# From correlated force errors to the error of a barrier

A machine-learned potential gives the energy barrier for releasing one HfF$_4$ unit from an HfO$_2$ surface. Its forces differ from those of the reference electronic-structure method. This guide finds the standard error that these differences produce in the barrier, by two routes. At each **Predict** prompt, stop and write down your answer before you read on.

## 1. Turning the question into an integral

Fix one smooth path in the space of all atomic positions, from the minimum to the saddle of the reference energy surface. Measure it by its arc length $x$, without mass weights:

$$dx=\Big(\sum_i |d\mathbf R_i|^2\Big)^{1/2},\qquad 0\le x\le L .$$

The tangential force is $F(x)=-dE/dx$. Both the reference and the learned forces are taken to be gradients of an energy, so for each of them the barrier along this path is

$$B=E(L)-E(0)=-\int_0^L F(x)\,dx .$$

Define the tangential force error as $\varepsilon(x)=F_{\rm learned}(x)-F_{\rm reference}(x)$. Subtracting the two barriers gives

$$\delta B=-\int_0^L \varepsilon(x)\,dx .$$

Here $\delta B$ compares the energies of the same two configurations. The learned potential is not allowed to move the path or its endpoints.

Now treat $\varepsilon$ as random over an ensemble of potentials trained in the same way, with different training samples and starting weights. Angle brackets denote the ensemble mean. The statistical premises are

$$\langle\varepsilon(x)\rangle=0,\qquad \langle\varepsilon(x)\varepsilon(y)\rangle=s^2e^{-|x-y|/\ell},$$

with $s>0$ and $\ell>0$. Setting $x=y$ shows that $s$ is the root-mean-square tangential force error at a point. The length $\ell$ is the separation over which the correlation falls by a factor $e$.

**Predict.** What is the mean of $\delta B$, and what is the largest value that its standard error $\sigma$ could take for given $s$ and $L$?

The mean is zero, because the mean of the integral is the integral of the mean. The covariance never exceeds $s^2$, so the variance cannot exceed $s^2L^2$, and $\sigma\le sL$. This bound corresponds to an error that keeps one value along the whole path.

The result to be derived is

$$\boxed{\;\sigma^2=\langle\delta B^2\rangle=2s^2\left[\ell L-\ell^2\left(1-e^{-L/\ell}\right)\right]\;}$$

and, for $L\gg\ell$, $\sigma\simeq s\sqrt{2\ell L}$.

## 2. Route A: add up the covariance over pairs of points

Square the integral for $\delta B$. The minus sign disappears, and two separate integration variables are needed:

$$\sigma^2=\int_0^L\!\!\int_0^L\langle\varepsilon(x)\varepsilon(y)\rangle\,dy\,dx
= s^2\int_0^L\!\!\int_0^L e^{-|x-y|/\ell}\,dy\,dx .$$

**Predict.** How can you remove the absolute value?

The integrand is unchanged when $x$ and $y$ are exchanged. The square therefore splits along its diagonal into two triangles with equal integrals. Keep the triangle $y<x$ and double it:

$$\sigma^2=2s^2\int_0^L\left[\int_0^x e^{-(x-y)/\ell}\,dy\right]dx .$$

For the inner integral, put $u=x-y$:

$$\int_0^x e^{-u/\ell}\,du=\ell\left(1-e^{-x/\ell}\right).$$

This is the effective length of earlier path that is correlated with the point $x$. It grows from zero at the minimum towards $\ell$.

**Predict.** If this effective length were equal to $\ell$ everywhere, what would the variance be?

It would be $2s^2\ell L$, the long-path form. The shortfall near the start of the path supplies the correction:

$$\sigma^2=2s^2\ell\int_0^L\left(1-e^{-x/\ell}\right)dx
=2s^2\ell\left[L-\ell\left(1-e^{-L/\ell}\right)\right].$$

Multiplying out the factor $\ell$ gives the boxed result.

### Reading the two limits

Divide the result by its long-path form:

$$\frac{\sigma^2}{2s^2\ell L}=1-\frac{\ell}{L}\left(1-e^{-L/\ell}\right).$$

The subtracted term is positive and tends to zero as $L/\ell\to\infty$. Hence $s\sqrt{2\ell L}$ is the limiting form, and it lies above $\sigma$ at every finite $L$.

For $L\ll\ell$, insert $e^{-L/\ell}=1-L/\ell+L^2/(2\ell^2)-\dots$ into the boxed result. The terms in $\ell L$ cancel, and the leading term is $\sigma^2\simeq s^2L^2$. A short path thus reaches the bound found in Section 1.

**Predict.** Into how many independent pieces does a long path effectively divide?

Rewrite the long-path form as

$$s\sqrt{2\ell L}=(2\ell s)\sqrt{\frac{L}{2\ell}} .$$

When $N=L/(2\ell)$ is an integer, this is the standard error of a sum over $N$ mutually uncorrelated blocks. Each block has length $2\ell$ and a constant force error of root-mean-square size $s$. The block length is twice the correlation length because a point is correlated with path on both sides of it.

## 3. Route B: follow the error as it is renewed along the path

Route A summed over pairs of points. Route B instead builds the force error step by step from uncorrelated shocks and asks how much each shock contributes to the barrier.

### A local rule for the error

Let the error relax over the length $\ell$ while random shocks renew it:

$$d\varepsilon=-\frac{\varepsilon}{\ell}\,dx+b\,dW(x).$$

The shocks $dW$ have zero mean, and shocks on separate path intervals are uncorrelated. Their normalisation is that, for ordinary square-integrable functions $f$ and $g$,

$$\left\langle\int_0^L f\,dW\int_0^L g\,dW\right\rangle=\int_0^L f(t)g(t)\,dt .$$

The starting error $\varepsilon_0=\varepsilon(0)$ has zero mean and variance $s^2$, and is uncorrelated with all the shocks. The solution of the rule is

$$\varepsilon(x)=\varepsilon_0e^{-x/\ell}+b\int_0^x e^{-(x-t)/\ell}\,dW(t).$$

**Predict.** Which value of $b$ keeps the variance equal to $s^2$ along the path?

The two terms are uncorrelated, so their variances add:

$$\langle\varepsilon(x)^2\rangle=s^2e^{-2x/\ell}+\frac{b^2\ell}{2}\left(1-e^{-2x/\ell}\right).$$

This equals $s^2$ for every $x$ when $b^2=2s^2/\ell$.

Next check the correlation. For $y\ge x$, the rule carries $\varepsilon(x)$ forward with the factor $e^{-(y-x)/\ell}$ and adds shocks from after $x$. Those shocks are uncorrelated with $\varepsilon(x)$. Therefore

$$\langle\varepsilon(x)\varepsilon(y)\rangle=s^2e^{-(y-x)/\ell},$$

which is the covariance required in Section 1.

### The barrier error as a sum of shocks

Write $A=\int_0^L\varepsilon\,dx=-\delta B$. Integrating the local rule from $0$ to $L$ gives

$$\varepsilon(L)-\varepsilon_0=-\frac{A}{\ell}+b\int_0^L dW(t),$$

so that

$$A=\ell\left[\varepsilon_0-\varepsilon(L)+b\int_0^L dW(t)\right].$$

Insert the solution for $\varepsilon(L)$ and collect terms:

$$A=\ell\left(1-e^{-L/\ell}\right)\varepsilon_0+b\int_0^L w(t)\,dW(t),\qquad
w(t)=\ell\left(1-e^{-(L-t)/\ell}\right).$$

**Predict.** Does a shock near the minimum count for more or less than an equal shock near the saddle?

It counts for more. The weight $w(t)$ decreases with $t$ and vanishes at $t=L$. An early shock persists over more of the remaining path, while a shock at the saddle has no path left on which to act.

### Adding the variances

Put $q=e^{-L/\ell}$. The starting error contributes

$$V_0=s^2\ell^2(1-q)^2 .$$

The shocks contribute

$$V_W=b^2\int_0^L w(t)^2\,dt
=2s^2\ell\int_0^L\left(1-e^{-(L-t)/\ell}\right)^2dt .$$

Expand the square and integrate term by term:

$$V_W=2s^2\ell\left[L-2\ell(1-q)+\frac{\ell}{2}\left(1-q^2\right)\right].$$

**Predict.** What must happen to the terms in $q^2$ if the two routes are to agree?

They must cancel. Adding the contributions gives

$$V_0+V_W=2s^2\ell L+s^2\ell^2\left[(1-2q+q^2)-4(1-q)+(1-q^2)\right].$$

The bracket reduces to $-2+2q$, so

$$\sigma^2=V_0+V_W=2s^2\left[\ell L-\ell^2(1-q)\right].$$

This is the boxed result again, obtained without integrating the covariance over pairs of points.

## 4. What each route assumes

Both routes share the premises of Section 1: a fixed path with fixed endpoints, conservative forces, zero-mean errors, and one $s$ and one $\ell$ for the whole path.

**Route A** uses the mean and the covariance of $\varepsilon$. The covariance is continuous, so the integral of $\varepsilon$ exists as a mean-square limit of Riemann sums. No rule for generating the errors is needed, and neither is a Gaussian distribution.

**Route B** also assumes the local relaxation rule, uncorrelated shocks and a starting error that is uncorrelated with them. It too needs no Gaussian distribution.

**Predict.** Does Route B prove the result for an error that has the same covariance but does not follow the local rule?

It does, after one further step. The variance of every Riemann sum for $A$ is fixed by the covariance of $\varepsilon$. Two zero-mean errors with equal covariance therefore give equal variances for every sum, and hence for the limit. The error built in Route B can stand in for any other with that covariance.

A variance alone does not fix the probability that $\delta B$ lies within one standard error. If $\varepsilon$ is also assumed to be a Gaussian process, then $\delta B$ is Gaussian, because it is a linear functional of $\varepsilon$.

## 5. Numbers for the release path

Take a model release path of length $L=$ 6 Å. Let the assumed force error be $s=$ 0.05 eV/Å and the assumed correlation length $\ell=$ 0.5 Å. The boxed result gives

$$\sigma=0.117\ \text{eV},$$

while the long-path form gives 0.122 eV. These are results of the model and its assumed parameters, not measured properties of HfO$_2$.

**Predict.** With $s$ and $L$ unchanged, what happens to $\sigma$ when the errors are correlated over a longer distance?

It rises, because the covariance of every pair of distinct points rises. The table adds two further assumed correlation lengths.

| $\ell$ (Å) | $\sigma$ (eV) | $s\sqrt{2\ell L}$ (eV) |
|---:|---:|---:|
| 0.1 | 0.0543 | 0.0548 |
| 0.5 | 0.117 | 0.122 |
| 3 | 0.226 | 0.300 |

In the last row $\ell=L/2$, and the long-path form equals the bound $sL=$ 0.300 eV. For $\ell>L/2$ it would exceed this bound, so the boxed result must be used there.

The correlation length $\ell$ is varied in the plot, with $L=$ 6 Å and $s=$ 0.05 eV/Å held fixed; both axes are logarithmic. The boxed result follows the long-path form at small $\ell$, then bends away below it and levels off towards the bound $sL$. The long-path form crosses that bound at $\ell=L/2$ and keeps rising.

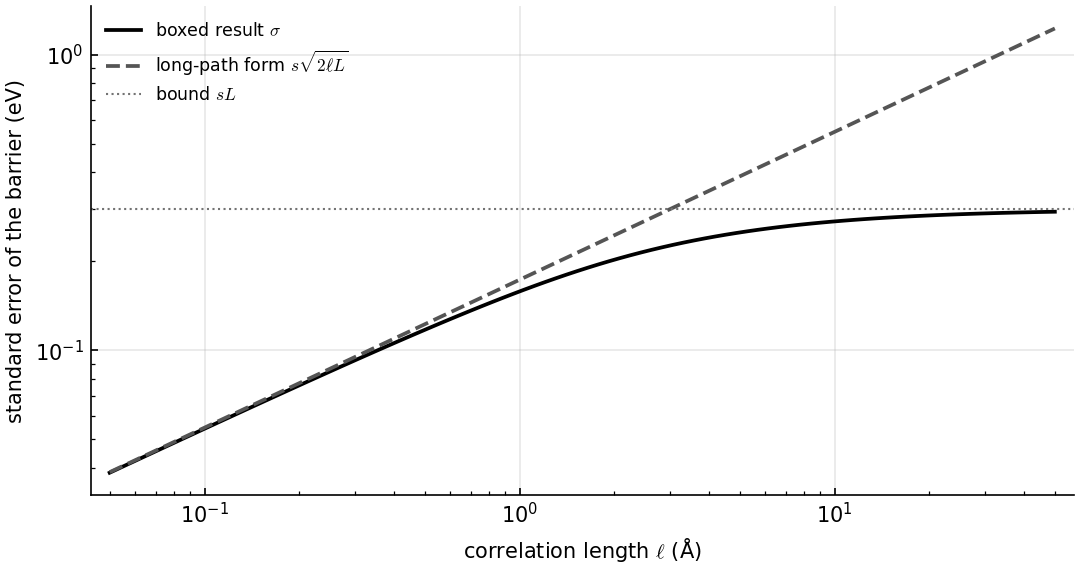

### What the error does to a rate

Suppose that the release rate is $k=\nu\,e^{-B/(k_{\rm B}T)}$ with a fixed prefactor $\nu$. A barrier error $\delta B$ then multiplies the rate by $e^{-\delta B/(k_{\rm B}T)}$.

**Predict.** At $T=$ 500 K, is the standard error for $\ell=$ 0.5 Å larger or smaller than $k_{\rm B}T$?

It is larger: $k_{\rm B}T=$ 0.0431 eV. A barrier that is too high by one standard error lowers the computed rate by a factor of 15.2.

Finally, ask how small the force error must be for $\sigma=k_{\rm B}T$. At fixed $\ell$ and $L$, $\sigma$ is proportional to $s$, so

$$s_{\rm target}=s\,\frac{k_{\rm B}T}{\sigma}=0.0184\ \text{eV/Å}.$$

With this force error, a deviation of one standard error changes the rate by a factor $e$.